\section{Statement}

A uniform semiconductor in thermal equilibrium contains $N_D$ donors and $N_A$ acceptors per unit volume, with $0<N_A<N_D$. The donors are independent, and each binds at most one electron, in a single level at the depth $E_d>0$ below the conduction-band edge $E_C$. The neutral donor has $g$ times the degeneracy of the ionised one. Every acceptor is taken to be ionised, and holes are omitted. The band is parabolic, with a density-of-states mass $m_d$ that includes all valleys. Its electrons, of density $n$, obey Boltzmann statistics, which requires $n\ll N_C$. The parameters $E_d$, $m_d$ and $g$ are constants. These premises set the range of validity. With Boltzmann's constant $k$, define
\begin{equation}
N_C=2\left(\frac{m_dkT}{2\pi\hbar^2}\right)^{3/2},\quad
K=\frac{N_C}{g}e^{-E_d/kT},\quad
M=N_D-N_A,\quad c=\frac{N_A}{N_D}.
\label{eq:defs}
\end{equation}

\paragraph{Freeze-out equation.} The electron density obeys
\begin{equation}
\frac{n(n+N_A)}{N_D-N_A-n}=K,\qquad
n=\frac{2KM}{N_A+K+\sqrt{(N_A+K)^2+4KM}}.
\label{eq:balance}
\end{equation}

\paragraph{Local slope.} At fixed doping the exponent $s=d\ln n/d\ln K$ is
\begin{equation}
s=\frac12\left(1-\frac{w}{\sqrt{1+w^2}}\right),\qquad
w=\frac{K-N_A}{2\sqrt{KN_D}}.
\label{eq:s}
\end{equation}
The Arrhenius slope, corrected for a prefactor $T^q$, is
\begin{equation}
E_q\equiv-\frac{d\ln(nT^{-q})}{d(1/kT)}=sE_K-qkT,\qquad
E_K=E_d+\tfrac32kT.
\label{eq:Eq}
\end{equation}

\paragraph{Three regimes.} Each of the quantities
\begin{equation}
\epsilon_1=\frac{KN_D}{N_A^2},\qquad
p=\frac{N_A+K}{2\sqrt{KM}},\qquad
\epsilon_3=\frac{N_D}{K}
\label{eq:small}
\end{equation}
defines a regime in which it is small. With the leading corrections,
\begin{align}
\text{I:}\quad n&\simeq\frac{KM}{N_A}(1-\epsilon_1), &
E_{3/2}&\simeq E_d-\epsilon_1E_K, \label{eq:I}\\
\text{II:}\quad n&\simeq\sqrt{KM}\,(1-p), &
E_{3/4}&\simeq\tfrac12E_d-\tfrac12wE_K, \label{eq:II}\\
\text{III:}\quad n&\simeq M(1-\epsilon_3), &
E_0&\simeq\epsilon_3E_K. \label{eq:III}
\end{align}
Regime I, with the full slope $E_d$, requires both $n\ll N_A$ and $n\ll M$. Regime II, with the half slope $E_d/2$, requires $N_A\ll n\ll M$. Regime III is exhaustion, $M-n\ll M$. The two activation slopes belong to different prefactors, $T^{3/2}$ and $T^{3/4}$.

\paragraph{Crossovers.} The exponent passes through $3/4$, $1/2$ and $1/4$ at $K_-$, $K_*$ and $K_+$ respectively, where
\begin{equation}
K_-=\frac{N_A^2}{K_+},\qquad K_*=N_A,\qquad
K_+=\frac{N_D}{3}\left(1+\sqrt{1+3c}\right)^2.
\label{eq:cross}
\end{equation}
As a function of $\ln K$, the exponent falls in two steps, separated by a shoulder at $s=1/2$, if and only if $c<1/3$.

\paragraph{Hall slope.} Let the band electrons carry the whole current in a weak magnetic field, so that the Hall coefficient is $R_H=-r_H/(en)$, with elementary charge $e$ and Hall factor $r_H$. The Hall density $n_H=1/(e|R_H|)$ then has the slope
\begin{equation}
E_q^H=E_q-\nu kT,\qquad \nu=\frac{d\ln r_H}{d\ln T}.
\label{eq:hall}
\end{equation}

\section{Proof of the equation and of the slope}

At the energy $E$ above the band edge the density of states is $(2m_d)^{3/2}E^{1/2}/(2\pi^2\hbar^3)$. Integration with the Boltzmann factor gives $n=N_Ce^{(\mu-E_C)/kT}$, where $\mu$ is the chemical potential. In the grand canonical ensemble the ionised and the neutral donor have the weights $1$ and $g\,e^{(\mu-E_C+E_d)/kT}=n/K$. Charge neutrality therefore reads
\begin{equation}
n+N_A=\frac{N_D}{1+n/K}.
\end{equation}
Clearing the denominator gives $n(n+N_A)=K(M-n)$, or
\begin{equation}
n^2+(N_A+K)n-KM=0.
\label{eq:quad}
\end{equation}
The left side is negative at $n=0$, positive at $n=M$ and increasing between them. It has one root in this interval, the one in \eqref{eq:balance}.

Differentiating \eqref{eq:quad} gives $Q\,dn/dK=M-n$, where
\begin{equation}
Q=2n+N_A+K=\sqrt{(K-N_A)^2+4KN_D}.
\end{equation}
Since $K(M-n)=n(n+N_A)$ and $n+N_A=(Q+N_A-K)/2$,
\begin{equation}
s=\frac{n+N_A}{Q}=\frac12-\frac{K-N_A}{2Q}.
\end{equation}
Dividing the numerator and denominator of the last fraction by $2\sqrt{KN_D}$ gives \eqref{eq:s}. As $T$ rises, $K$ increases from zero and $w$ increases from $-\infty$ towards $+\infty$, so $s$ falls monotonically from $1$ towards $0$.

From \eqref{eq:defs}, $-d\ln K/d(1/kT)=E_K$, while $d\ln T/d(1/kT)=-kT$. The chain rule then gives \eqref{eq:Eq}. The same rule applied to $\ln n_H=\ln n-\ln r_H$ gives \eqref{eq:hall}.

\section{Dimensional analysis}

The six quantities $n$, $N_D$, $N_A$, $E_d$, $kT$ and $\hbar^2/m_d$ are built from two dimensions, energy and length. By the Buckingham theorem they form four independent pure numbers. These may be taken as $n/N_D$, $c$, $b=E_d/kT$ and $N_0/N_D$, where the density scale $N_0$ also absorbs $g$:
\begin{equation}
N_0=\frac2g\left(\frac{m_dE_d}{2\pi\hbar^2}\right)^{3/2},\qquad
K=N_0\,b^{-3/2}e^{-b}.
\label{eq:N0}
\end{equation}
Multiplying $E_d$ and $T$ by $\lambda$, and both dopant densities by $\lambda^{3/2}$, leaves $c$, $b$ and $N_0/N_D$ unchanged, and hence also $n/N_D$.

The freeze-out equation reduces the number of variables further, because $b$ and $N_0/N_D$ enter through the single combination $u=\ln(K/N_A)$. In this variable
\begin{equation}
p=\sqrt{\frac{c}{1-c}}\cosh\frac u2,\qquad w=\sqrt c\,\sinh\frac u2.
\label{eq:pw}
\end{equation}
The root of \eqref{eq:quad} is $n=\sqrt{KM}\,(\sqrt{1+p^2}-p)$, so that
\begin{equation}
\frac{n}{N_D}=\sqrt{c(1-c)}\,\exp\left(\frac u2-\operatorname{arsinh}p\right).
\label{eq:master}
\end{equation}
Samples of equal compensation thus share one curve of $n/N_D$ against $u$. Since $p$ is even in $u$ and $w$ is odd,
\begin{equation}
s(u)+s(-u)=1,\qquad \frac{n(u)}{n(-u)}=e^{u}.
\label{eq:sym}
\end{equation}
A chord of $\ln n$ against $u$ between the points $\pm u$ therefore has the slope $1/2$ at every compensation. Such a chord does not by itself establish regime II.

\section{Limits in temperature}

Regimes I and III follow from one expansion. With $z=KM/(N_A+K)^2$, equation \eqref{eq:balance} becomes
\begin{equation}
n=\frac{KM}{N_A+K}\,\frac{2}{1+\sqrt{1+4z}}
=\frac{KM}{N_A+K}\left[1-z+O(z^2)\right].
\label{eq:z}
\end{equation}

\paragraph{Regime I.} For $\epsilon_1\ll1$ one has $K/N_A=c\,\epsilon_1$ and $z=(1-c)\epsilon_1+O(\epsilon_1^2)$. The two relative corrections in \eqref{eq:z} add up to $-\epsilon_1$. Because $\epsilon_1\propto K$, differentiation gives $s=1-\epsilon_1+O(\epsilon_1^2)$, and \eqref{eq:I} follows from \eqref{eq:Eq}. To leading order $\epsilon_1=n/N_A+n/M$, which yields the two conditions on $n$. The density of ionised donors, $n+N_A$, is here fixed by the acceptors, so the whole temperature dependence of $K$ appears in $n$.

\paragraph{Regime II.} For $p\ll1$ the factor $\sqrt{1+p^2}-p$ equals $1-p+O(p^2)$. The definitions give $|w|<p$, so \eqref{eq:s} expands to $s=\tfrac12-\tfrac12w+O(w^3)$, which proves \eqref{eq:II}. To leading order $2p=N_A/n+n/M$, which yields the condition $N_A\ll n\ll M$. The densities of electrons and of ionised donors are here equal to leading order, and each varies as $K^{1/2}$. The correction to the slope is positive for $K<N_A$ and negative for $K>N_A$.

\paragraph{Regime III.} For $\epsilon_3\ll1$ one has $N_A/K=c\,\epsilon_3$ and $z=(1-c)\epsilon_3+O(\epsilon_3^2)$. The corrections in \eqref{eq:z} add up to $-\epsilon_3$. Because $\epsilon_3\propto1/K$, the exponent is $s=\epsilon_3+O(\epsilon_3^2)$, which proves \eqref{eq:III}.

\paragraph{The prefactor.} The uncorrected slope $E_0$ tends to $E_d+\tfrac32kT$ in regime I and to $\tfrac12E_d+\tfrac34kT$ in regime II. In both it exceeds the activation energy by the fraction $3/(2b)$. Applying the correction $q=3/2$ in regime II gives $\tfrac12E_d-\tfrac34kT$, too low by the same fraction.

\section{Limits in compensation}

\paragraph{Width of the half-slope window.} Choose a tolerance $0<\delta<1/2$. By \eqref{eq:s} and \eqref{eq:pw}, the condition $|s-\tfrac12|\le\delta$ is equivalent to $|u|\le u_\delta$, with
\begin{equation}
u_\delta=2\operatorname{arsinh}\frac{2\delta}{\sqrt{c(1-4\delta^2)}}.
\label{eq:window}
\end{equation}
The centre $u=0$ is $K_*=N_A$, where $n=\sqrt{N_AN_D}-N_A$. For $\delta=1/4$ the window has $e^{u_\delta}=(1+\sqrt{1+3c})^2/(3c)$, which proves \eqref{eq:cross}. By \eqref{eq:sym}, $n$ grows across the window by the factor $e^{u_\delta}$. This factor reaches a prescribed value $\rho>1$ when
\begin{equation}
c\le\frac{16\,\delta^2\rho}{(1-4\delta^2)(\rho-1)^2}.
\label{eq:cmax}
\end{equation}

\paragraph{Existence of the shoulder.} With $C=\cosh(u/2)\ge1$, the rate at which the exponent falls is
\begin{equation}
-\frac{ds}{du}=\frac{\sqrt c}{4}\,\frac{C}{(1-c+cC^2)^{3/2}}.
\end{equation}
Its derivative with respect to $C$ has the sign of $1-c-2cC^2$. For $c<1/3$ the rate has two maxima, at $C^2=(1-c)/(2c)$, and between them a minimum of height $\sqrt c/4$ at $u=0$. For $c\ge1/3$ it has a single maximum, at $u=0$, and $s$ falls in one step.

\paragraph{Weak compensation.} For $c\ll1$, expansion of \eqref{eq:cross} gives
\begin{equation}
K_-\simeq\frac{3N_A^2}{4N_D}\left(1-\tfrac32c\right),\qquad
K_+\simeq\frac{4N_D}{3}\left(1+\tfrac32c\right).
\end{equation}
By \eqref{eq:quad} the electron densities at these points are $N_A/2$ and $2N_D/3$ to leading order. The ratio $K_+/K_-$ grows as $16/(9c^2)$. At $N_A=0$ one has $w=\sqrt{K/(4N_D)}$, and $s\to1/2$ as $T\to0$, whereas $s\to1$ for every $N_A>0$. The limits $N_A\to0$ and $T\to0$ therefore do not commute.

\paragraph{Strong compensation.} The maximum of $z$ over $K$ is $(1-c)/(4c)$, at $K=N_A$. For $1-c\ll1$ the expansion \eqref{eq:z} consequently holds at all temperatures, and its logarithmic derivative is
\begin{equation}
s=\frac{N_A}{N_A+K}-z\,\frac{N_A-K}{N_A+K}+O(z^2).
\end{equation}
The crossovers approach $K_-=N_D/3$ and $K_+=3N_D$. Since $p\ge\sqrt{c/(1-c)}$ is then large, regime II is absent.

\section{Crossover temperatures}

Equation \eqref{eq:N0} can be written as $(2b/3)e^{2b/3}=\xi$, with $\xi=\tfrac23(N_0/K)^{2/3}$. The temperature at which $K$ takes a prescribed value is thus
\begin{equation}
T=\frac{2E_d}{3k\,W(\xi)},
\label{eq:T}
\end{equation}
where $W$ is the principal branch of the Lambert function. Inserting \eqref{eq:cross} defines $T_-$, $T_*$ and $T_+$.

For $K\ll N_0$, put $L=\ln(N_0/K)$ and iterate $b=L-\tfrac32\ln b$. For $K\gg N_0$, use $1/W(\xi)=1/\xi+1+O(\xi)$. The two limits are
\begin{align}
\frac{E_d}{kT}&=L-\tfrac32\ln L+O\!\left(\frac{\ln L}{L}\right), & K&\ll N_0,\\
\frac{kT}{E_d}&=\left(\frac{K}{N_0}\right)^{2/3}+\frac23+O(\xi), & K&\gg N_0.
\end{align}
In the second limit $N_C\simeq gK$, so the Boltzmann premise becomes $n\ll gK$; the bound $n/K<M/N_A$ from \eqref{eq:z} secures it at strong compensation.

At fixed $c$ all three crossover values of $K$ are proportional to $N_D$. Each crossover temperature therefore scales as
\begin{equation}
\frac{d\ln T}{d\ln N_D}=\frac{1}{b+3/2}.
\label{eq:scale}
\end{equation}
At fixed $N_D$ and $c\to0$, the value of $L$ for $K_-$ grows as $2\ln(1/c)$, so $T_-$ vanishes logarithmically. The upper crossover $T_+$ stays between the temperatures at which $K=4N_D/3$ and $K=3N_D$.

\section{Numbers for a model of Sb-doped Ge}

Represent Sb-doped Ge between $5$ and $30$~K by a model with the assumed parameters $E_d=10$~meV, $m_d=0.55\,m_e$ (with $m_e$ the free-electron mass) and $g=2$. All the following results belong to this model. Take $N_D=1.0 \times 10^{14}$~cm$^{-3}$. The density scale is $N_0=1.23 \times 10^{18}$~cm$^{-3}$. Since $n<M<N_D$ and $N_C$ increases with $T$, the ratio $n/N_C$ stays below $0.0045$ throughout the interval, which meets the Boltzmann premise.

For $c=0.001$, that is $N_A=1.0 \times 10^{11}$~cm$^{-3}$, equations \eqref{eq:balance}, \eqref{eq:s} and \eqref{eq:Eq} give these values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $n$ (cm$^{-3}$) & $s$ & $E_0$ (meV) & $E_{3/2}$ (meV) & $E_{3/4}$ (meV)\\
\hline
$5$ & $9.08 \times 10^{8}$ & $0.991$ & $10.55$ & $9.90$ & $10.23$\\
$7$ & $2.92 \times 10^{11}$ & $0.572$ & $6.24$ & $5.33$ & $5.79$\\
$9$ & $2.50 \times 10^{12}$ & $0.503$ & $5.62$ & $4.45$ & $5.04$\\
$12$ & $1.48 \times 10^{13}$ & $0.461$ & $5.33$ & $3.78$ & $4.56$\\
$18$ & $6.47 \times 10^{13}$ & $0.261$ & $3.21$ & $0.88$ & $2.05$\\
$30$ & $9.71 \times 10^{13}$ & $0.027$ & $0.38$ & $-3.50$ & $-1.56$\\
\hline
\end{tabular}
\end{center}

At $5$~K the model is in regime I, with $\epsilon_1=0.00917$, and \eqref{eq:I} gives $E_{3/2}\simeq9.90$~meV. At $9$~K it is in regime II, with $p=0.0323$, and \eqref{eq:II} gives $E_{3/4}\simeq5.04$~meV. Doubling the uncorrected slope at this temperature overestimates $E_d$ by $12$ percent. By \eqref{eq:hall}, a temperature-dependent Hall factor lowers the slope there by $0.776$~meV per unit of $\nu$. At $30$~K the model is in regime III, with $\epsilon_3=0.0296$; the corrected slopes are negative because $sE_K<qkT$.

At the same $N_D$, equations \eqref{eq:cross} and \eqref{eq:T} give the crossover temperatures below. The last column is the growth of $n$ across the window \eqref{eq:window} for $\delta=0.05$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$c$ & $T_-$ (K) & $T_*$ (K) & $T_+$ (K) & $e^{u_\delta}$\\
\hline
$0.001$ & $6.1$ & $9.3$ & $18.3$ & $42.4$\\
$0.01$ & $7.8$ & $11.1$ & $18.3$ & $5.87$\\
$0.1$ & $10.7$ & $13.6$ & $18.6$ & $1.87$\\
$0.5$ & $13.8$ & $16.2$ & $19.5$ & $1.33$\\
\hline
\end{tabular}
\end{center}

From the first row to the last, $T_-$ rises by $7.7$~K and $T_+$ by $1.3$~K, so compensation narrows the interval between the crossovers mainly from its cold side. In the first row the doping exponent \eqref{eq:scale} of $T_*$ is $0.0713$. By \eqref{eq:cmax}, a half slope that holds within this tolerance over a factor $\rho=10$ in $n$ requires $c\le0.00499$, a condition that the first row meets and the other three do not.

The shoulder at $s=1/2$, distinct for $c=0.001$, shrinks as the compensation grows and is absent for $c=0.5$, where the exponent falls from regime I to regime III in one step. The curves show \eqref{eq:s} against $T$ for the four compensations of the table, with $N_D=1.0 \times 10^{14}$~cm$^{-3}$ and $E_d=10$~meV held fixed. They cross the lines $s=3/4$, $1/2$ and $1/4$ at $T_-$, $T_*$ and $T_+$, and lie far apart on the cold side but close together on the warm side.

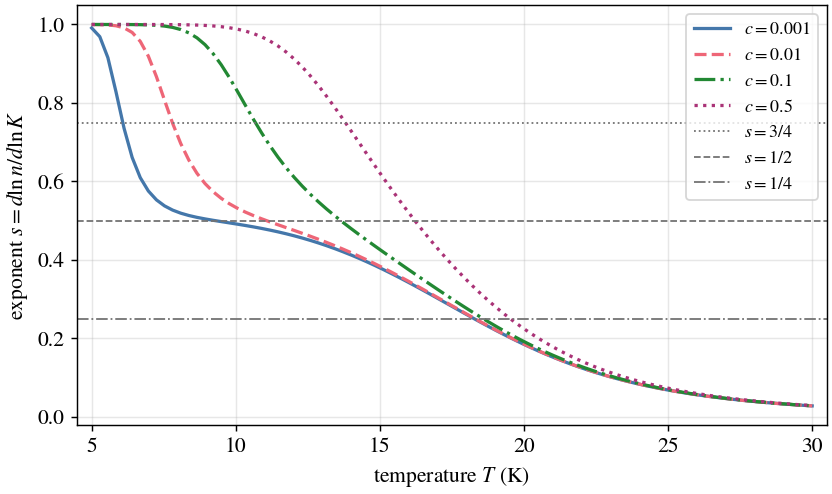

